# Electrical area from the temperature coefficient of resistance

The resistance of a narrow line depends on its metal cross-section $A$ and its resistivity $\rho$ through the ratio $\rho/A$. A reading at one temperature therefore cannot separate the two. The slope of resistance against temperature supplies the second equation. With $L$ the length of the line, $R$ its resistance and $\rho_\text{bulk}$ the resistivity of the bulk metal, the result is

$$A=L\,\frac{d\rho_\text{bulk}/dT}{dR/dT},\qquad \rho=R\,\frac{d\rho_\text{bulk}/dT}{dR/dT}.$$

No image of the cross-section enters. The area needs the length $L$; the resistivity does not.

## Premises

1. **Current path.** The current $I$ flows along the line, in the $z$ direction, and all of it flows in the copper. The liner carries none. $R$ is the resistance of the length $L$ without leads or contacts.
2. **Local resistivity.** The voltage drop per length is $I\rho(z,T)/A(z)$. Here $A(z)$ is the copper area at position $z$, and $\rho(z,T)$ is the effective resistivity of that section, with scattering at surfaces and grain boundaries included.
3. **Matthiessen's rule.** The line's resistivity exceeds that of the bulk metal by an amount $\Delta$ that does not depend on temperature:
$$\rho(z,T)=\rho_\text{bulk}(T)+\Delta(z).$$
4. **Temperature.** The whole line is at the stated temperature $T$.
5. **Fixed geometry.** $L$ and $A$ do not change with temperature. This premise is replaced in the section on thermal expansion.

A prime denotes $d/dT$, and $s=\rho_\text{bulk}'$ is the bulk slope. It is known and positive.

## Uniform line

Let $A$ and $\Delta$ be the same all along the line. Integrating the voltage drop over the length and dividing by $I$ gives

$$R(T)=\frac{L}{A}\left[\rho_\text{bulk}(T)+\Delta\right].$$

Differentiate with respect to $T$. By premise 5 the factor $L/A$ is constant, and by premise 3 the term $\Delta$ drops out:

$$R'=\frac{L}{A}\,s .$$

Solving for the area gives

$$A=\frac{Ls}{R'} .$$

The definition of resistivity, $\rho=RA/L$, then yields

$$\rho=\frac{R}{L}\,\frac{Ls}{R'}=\frac{Rs}{R'} .$$

The length has cancelled. In terms of the temperature coefficient of resistance $\beta=R'/R$, taken at the same temperature as $\rho$,

$$\rho=\frac{s}{\beta}.$$

A larger $\Delta$ raises $R$ and leaves $R'$ unchanged. It therefore lowers $\beta$ and leaves the extracted area as it was.

## Line whose cross-section varies

Now let $A(z)$ and $\Delta(z)$ vary along the line, with premise 2 still in force. The resistance is

$$R(T)=\int_0^L\frac{\rho_\text{bulk}(T)+\Delta(z)}{A(z)}\,dz .$$

Its slope contains the geometry in a single integral:

$$R'=s\,J,\qquad J=\int_0^L\frac{dz}{A(z)} .$$

The formula for the area thus returns

$$A_\text{el}=\frac{Ls}{R'}=\frac{L}{J},$$

which is the harmonic mean of $A(z)$ along the line. This is the *electrical area*. The matching resistivity is

$$\frac{Rs}{R'}=\frac{R}{J}=\rho_\text{bulk}(T)+\frac{1}{J}\int_0^L\frac{\Delta(z)}{A(z)}\,dz ,$$

the bulk value plus the mean of $\Delta$ weighted by $1/A$. Narrow sections carry more weight in it.

The Cauchy–Schwarz inequality, applied to $\sqrt{A}$ and $1/\sqrt{A}$, places the electrical area relative to the ordinary mean $\bar A$:

$$L^2=\left(\int_0^L\sqrt{A}\,\frac{1}{\sqrt{A}}\,dz\right)^2\le\int_0^L A\,dz\int_0^L\frac{dz}{A}=L\bar A\,J
\quad\Rightarrow\quad A_\text{el}\le\bar A .$$

Equality holds for constant $A$. As an example, let the area grow linearly from $A_1$ to $2A_1$. Then $J=(L/A_1)\ln 2$, so $A_\text{el}=A_1/\ln 2$, which is 1.44 $A_1$. The ordinary mean is $\tfrac32A_1$.

## Slope from a set of readings

Let $R_i$ be the readings at $n$ temperatures $T_i$. Write $\bar T$ and $\bar R$ for the means, $t_i=T_i-\bar T$, and $S=\sum_i t_i^2$. A straight line $a+b\,t$ is fitted by minimising

$$Q=\sum_i\left(R_i-a-b\,t_i\right)^2 .$$

Since $\sum_i t_i=0$, the condition $\partial Q/\partial a=0$ gives $a=\bar R$, and $\partial Q/\partial b=0$ gives

$$b=\frac{1}{S}\sum_i t_iR_i .$$

For a uniform line, insert $R_i=(L/A)[\rho_\text{bulk}(T_i)+\Delta]+e_i$, where $e_i$ is the reading error. The constant $\Delta$ drops out because $\sum_i t_i=0$:

$$b=\frac{L}{A}\,s_\text{fit}+\frac1S\sum_i t_ie_i,\qquad s_\text{fit}=\frac1S\sum_i t_i\,\rho_\text{bulk}(T_i).$$

Two consequences follow.

- **Curved bulk data.** If $\rho_\text{bulk}(T)$ is not straight over the interval, $s$ is replaced by $s_\text{fit}$, the slope fitted to the bulk resistivity at the same temperatures. Without reading errors, $A=Ls_\text{fit}/b$ then holds without any assumption of linearity. For straight bulk data $s_\text{fit}=s$.
- **Reading error.** Let the $e_i$ be independent, with mean zero and standard deviation $\sigma$. The variance of $b$ is $\sum_i(t_i/S)^2\sigma^2=\sigma^2/S$. To first order, a relative change of $b$ produces the opposite relative change of $A$, so
$$\frac{\sigma_A}{A}=\frac{\sigma}{b\sqrt S}.$$

The area and the resistivity are both proportional to $s$. A relative error in the bulk slope therefore passes in full to both.

## Thermal expansion

Replace premise 5 by free, isotropic expansion of a uniform line with linear coefficient $\alpha$. Let $L_0$ and $A_0$ be the dimensions at a reference temperature $T_0$, and let $\tau=T-T_0$. Then

$$L(T)=L_0(1+\alpha\tau),\qquad A(T)=A_0(1+\alpha\tau)^2,$$

and one factor cancels in the resistance:

$$R(T)=\frac{L_0}{A_0}\,\frac{\rho(T)}{1+\alpha\tau}.$$

Here $\rho$ is the resistivity computed with the actual dimensions at each temperature, and $s$ is the slope of the bulk resistivity defined in the same way. Differentiation at $\tau=0$ gives

$$R'=\frac{L_0}{A_0}\left(s-\alpha\rho\right).$$

At $T_0$ the resistivity is $\rho=RA_0/L_0$. Substituting this, the last term becomes $-\alpha R$, so

$$R'+\alpha R=\frac{L_0s}{A_0}
\quad\Rightarrow\quad
A_0=\frac{L_0s}{R'+\alpha R}=\frac{L_0s}{R'}\,\frac{1}{1+\alpha/\beta}.$$

The corrected resistivity $RA_0/L_0$ contains the same last factor. For positive $\alpha$ and $\beta$, neglecting free expansion overestimates both area and resistivity by the factor $1+\alpha/\beta$.

## Numerical illustration: a copper line of nominal width 40 nm

Take a uniform model line of copper with length 50 µm, in a trench of nominal width 40 nm and nominal depth 80 nm. The bulk slope is an assumed constant, $s$ = 7 × 10⁻¹¹ Ω m/K, so the area and resistivity below are results of this model. The readings between 280 K and 360 K are:

| $T$ (K) | $R$ (Ω) |
|---|---|
| 280 | 715.5 |
| 300 | 742.4 |
| 320 | 769.4 |
| 340 | 796.1 |
| 360 | 823.0 |

**Fit.** The means are $\bar T$ = 320 K and $\bar R$ = 769.3 Ω. The fitted slope is $b$ = 1.343 Ω/K. At $\bar T$ the temperature coefficient is $\beta=b/\bar R$ = 0.00175 K⁻¹.

**Area and resistivity with fixed geometry.** The two formulas give

- $A=Ls/b$ = 2610 nm²,
- $\rho=\bar Rs/b$ = 4.01 × 10⁻⁸ Ω m at $\bar T$.

The nominal rectangle has an area of 3200 nm², and the electrical area is 81.4 % of it. Using the nominal area in $\rho=\bar RA/L$ would have given 4.92 × 10⁻⁸ Ω m, which is too high for this model line by the factor 1.23.

The fitted line is steeper than the line for the nominal area, and the readings follow the steeper one. Resistance is plotted against temperature for $L$ = 50 µm and $s$ = 7 × 10⁻¹¹ Ω m/K; the comparison line has the slope $Ls/A$ with $A$ = 3200 nm² and is drawn through the same mean point $(\bar T,\bar R)$.

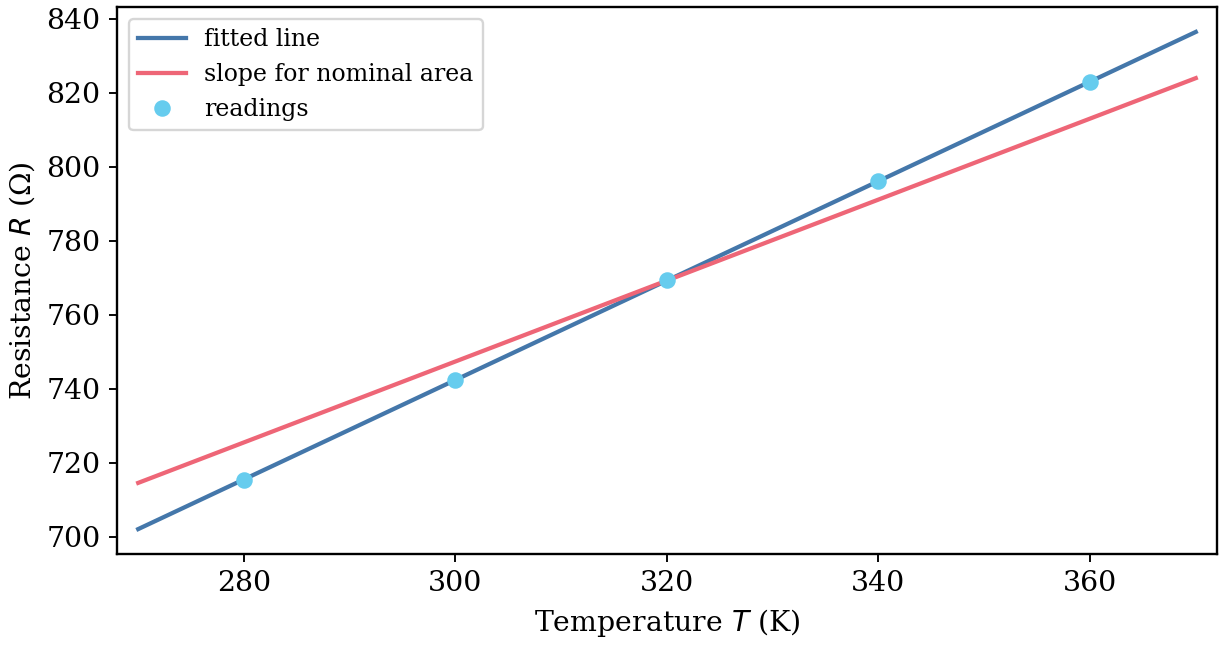

**Reading error.** With independent errors of standard deviation 0.1 Ω in each reading, $\sigma_A/A$ is 0.12 %.

**Expansion.** The compiled linear expansion of copper is 16.5 ppm/K at 293 K (Kaye and Laby Online, NPL). Let this value apply at $\bar T$, let the line expand freely, and take the fitted $\bar R$ and $b$ for $R$ and $R'$ at $T_0=\bar T$. Then $\alpha/\beta$ is 0.94 %, which is larger than the relative reading error. The corrected values at $\bar T$ are

- $A_0$ = 2580 nm²,
- $\rho$ = 3.97 × 10⁻⁸ Ω m.